QUESTION

Where does space charge put the focus of a conical electron beam?

I am looking at the space between the final lens and the mask plate in a 50 kV variable-shaped-beam writer. With the current off, the lens sends the electrons down a cone of half-angle a, and the tip lies on the plate at a distance L. With the current on, the electrons repel each other. How far does the mean space charge shift the focus, to first order in the current, and can the lens take the shift back? When I perturb the rim ray of the cone, its slope diverges at the tip, so I am not sure what "the shift of the focus" means there.

ANSWER

The focus moves downstream by

Δz = K L/a², with K = e I/(2π ε₀ m γ³ v³).

Here I is the magnitude of the beam current, e the elementary charge, m the electron mass, v the electron speed and γ = 1/√(1 − v²/c²). In the nonrelativistic limit γ → 1 the constant becomes K = e I/(2π ε₀ m v³). A change of lens power by K/(a²L) brings the focus back to the plate. The diverging slope is dealt with by giving the image a small radius b, expanding in the current at fixed b, and letting b go to zero last.

1. Premises and conventions

The axis z runs along the beam, from a thin lens at z = 0 to the plate at z = L. The distance still to go is u = L − z. A prime means d/dz. Angles are small, so an angle in radians and its slope are taken as equal.

(i) The charge is a steady, continuous mean distribution. Scattering between individual electrons is left out.

(ii) All electrons have the same constant axial speed v. Between lens and plate the self-field of the beam is the one field that acts.

(iii) With the current off, a ray is x₀ = y + θu. Here x₀ is one Cartesian component of the transverse position, y is the component of the image point on the plate, and θ is the component of the convergence angle. The image points fill a disc of radius b, and the angles fill a disc of radius a.

(iv) The charge at each z is spread uniformly over a disc of radius R = b + au. For b → 0 this is the cone: the position is then θu, so a uniform filling of the angles gives a uniform filling of the disc.

(v) R varies slowly along z, so the field at each z is that of a long cylinder with the local radius. Fields of charges induced in the lens and the plate are left out.

(vi) Rays leave the lens with the same position and slope whether the current is on or off, until the lens power is changed in section 6.

(vii) Results are kept to first order in K.

2. The force on one electron

The charge per unit length has magnitude I/v. At a distance r from the axis, inside the beam, a coaxial cylinder encloses the fraction r²/R² of it. Gauss's law gives the magnitude of the radial field:

2π r ε₀ E = (I/v) r²/R²
E = I r/(2π ε₀ v R²).

The electric force eE on an electron points outward, because the charges have equal sign.

The same cylinder encloses the current I r²/R². Ampère's law gives

B = μ₀ I r/(2π R²).

The magnetic force evB points inward, because parallel currents attract. With μ₀ε₀ = 1/c² its ratio to the electric force is

evB/(eE) = μ₀ ε₀ v² = v²/c².

The net outward force is therefore

F = eE (1 − v²/c²) = eE/γ².

3. The ray equation

For small angles and constant γ, the transverse momentum is γ m v x′. Its time derivative is v d/dz of this, which is γ m v² x″. The force points along the transverse position vector and is proportional to its length, so each Cartesian component obeys the same equation:

γ m v² x″ = e I x/(2π ε₀ v γ² R²).

Division by γ m v² gives

x″ = K x/R², K = e I/(2π ε₀ m γ³ v³).

K has no unit. One factor γ comes from the transverse inertia and two come from the magnetic force.

4. First-order displacement at the plate

Write x = x₀ + δ, where δ is the change due to the current. Since x₀ is a straight line, x₀″ = 0. On the right-hand side, x differs from x₀ by a term of order K. The beam radius also changes by a term of order K, and R stays at or above b > 0 with the current off. Both changes enter the force multiplied by K, so they contribute at order K². To first order,

δ″ = K x₀/R², δ(0) = 0, δ′(0) = 0.

A slope change δ″ dz made at z moves the ray at the plate by (L − z) δ″ dz = u δ″ dz. Adding up these contributions gives

δ(L) = ∫₀ᴸ u K (y + θu)/R² du = K (θ J₂ + y J₁),

with

J₂ = ∫₀ᴸ u²/(b + au)² du
J₁ = ∫₀ᴸ u/(b + au)² du.

To evaluate them, set u = Lt and q = b/(aL). Then b + au = aL(t + q), and

J₂ = (L/a²) G, G = ∫₀¹ t²/(t + q)² dt
J₁ = (1/a²) H, H = ∫₀¹ t/(t + q)² dt.

The first integrand splits as

t²/(t + q)² = 1 − 2q/(t + q) + q²/(t + q)².

The three terms integrate to 1, to −2q ln(1 + 1/q), and to q²[1/q − 1/(1 + q)] = q/(1 + q). Hence

G = 1 + q/(1 + q) − 2q ln(1 + 1/q).

The second integrand splits as

t/(t + q)² = 1/(t + q) − q/(t + q)²,

which gives

H = ln(1 + 1/q) − 1/(1 + q).

5. The shift of the focus

Take the rays that aim at the image point on the axis, y = 0. At the plate they have the position

x(L) = θ K J₂.

Their slope change is the integral of δ″, which is K θ ∫₀ᴸ u/R² du = θ K J₁. The slope at the plate is therefore

x′(L) = −θ (1 − K J₁).

The focus is defined as the point where the tangents at the plate, extended as straight lines, cross the axis. Setting x(L) + x′(L) Δz = 0 gives

Δz = K J₂/(1 − K J₁).

The angle θ has cancelled, so all these rays share one focus to the order considered. At fixed b > 0 both integrals are finite, and the denominator alters the result at order K². To first order,

Δz = K J₂ = (K L/a²) G.

This is positive, so the focus lies downstream of the plate.

Now let the image radius go to zero. Then q → 0, and q ln(1 + 1/q) → 0, so G → 1 and

Δz = K L/a².

This is the first-order defocus of the conical beam.

The diverging slope in the question appears when b = 0 is set at the start. The first-order equation is then δ″ = Kθ/(a²u), and with zero displacement and slope change at the lens its solution is

δ = (Kθ/a²) [L − u + u ln(u/L)].

Differentiating twice confirms it. The slope change is

δ′ = (Kθ/a²) ln(L/u),

which diverges as u → 0. The displacement stays finite, because u ln(u/L) → 0, and at the tip it is δ(L) = KθL/a². Dividing this displacement by θ gives the same Δz. The divergent slope is the term H, which grows as ln(1/q) when q → 0. It enters the crossing point at order K², so it is absent from the first-order coefficient when the expansion is made at fixed b.

The integrals G and H are plotted against q = b/(aL), the only parameter on which they depend. Towards small q, G, which sets the shift of the focus, levels off at 1, while H, which sets the slope change at the plate, keeps growing logarithmically.

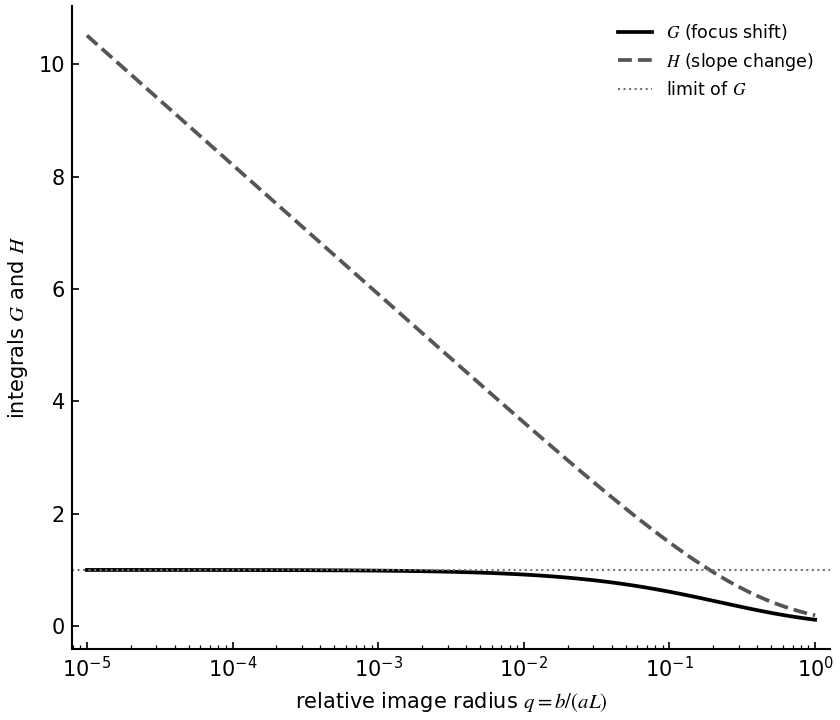

6. Refocusing with the lens

Let the lens power increase by ΔP. The lens then adds the slope −ΔP x₀(0) to a ray that passes it at x₀(0) = y + θL. At the plate this moves the ray by −ΔP L (y + θL). The altered lens also changes the beam radius, but by an amount of order K, so its effect on the space-charge force is again of order K². The total displacement at the plate is

δ(L) = θ (K J₂ − ΔP L²) + y (K J₁ − ΔP L).

The first bracket spreads the rays of one image point according to their angle: it is the defocus. It vanishes for

ΔP = K J₂/L² = Δz/L².

For b → 0 this is ΔP = K/(a²L). One value of ΔP serves every θ and every y, because the space-charge force is linear in x. That linearity rests on the uniform density of premise (iv).

The second bracket does not depend on θ, so it leaves each image point sharp and shifts it in proportion to y. With the refocusing value of ΔP it equals

K J₁ − K J₂/L = (K/a²)(H − G).

Since H − G = ∫₀¹ t(1 − t)/(t + q)² dt is positive, the refocused image is enlarged by this fraction.

7. Numbers for the final lens and the mask plate

The electrons are accelerated from rest through 50 kV. The remaining inputs are assumed parameters of a model column:

distance from lens to plate: L = 50 mm
half-angle: a = 0.005 rad
beam current: I = 10⁻⁶ A
radius of a circular shot on the plate: b = 300 nm

Speed. Energy conservation gives γ = 1 + eU/(mc²) = 1.098, where U is the accelerating voltage. Then v/c = √(1 − 1/γ²) = 0.4127.

Space-charge constant. K = e I/(2π ε₀ m γ³ v³) = 1.26 × 10⁻⁹.

Ideal cone. Δz = K L/a² = 2.52 µm.

Finite shot. Here q = b/(aL) = 0.00120, which gives G = 0.985 and H = 5.73. The shift becomes Δz = (K L/a²) G = 2.49 µm.

Size of the expansion term. The quantity set against 1 in the denominator of section 5 is K J₁ = (K/a²) H = 2.89 × 10⁻⁴. It is below one thousandth.

Blur without refocusing. The rays of the axial image point reach the plate within a disc of radius a Δz = 12.4 nm.

Refocusing. The lens power must rise by ΔP = Δz/L² = 9.94 × 10⁻⁴ m⁻¹. This cancels the first-order blur. The rim of the shot then lies farther out by b (K/a²)(H − G) = 0.0718 nm.

For this model column, the mean space charge thus moves the focus 2.49 µm beyond the mask plate, and the stated increase in lens power returns it to the plate to first order in the current.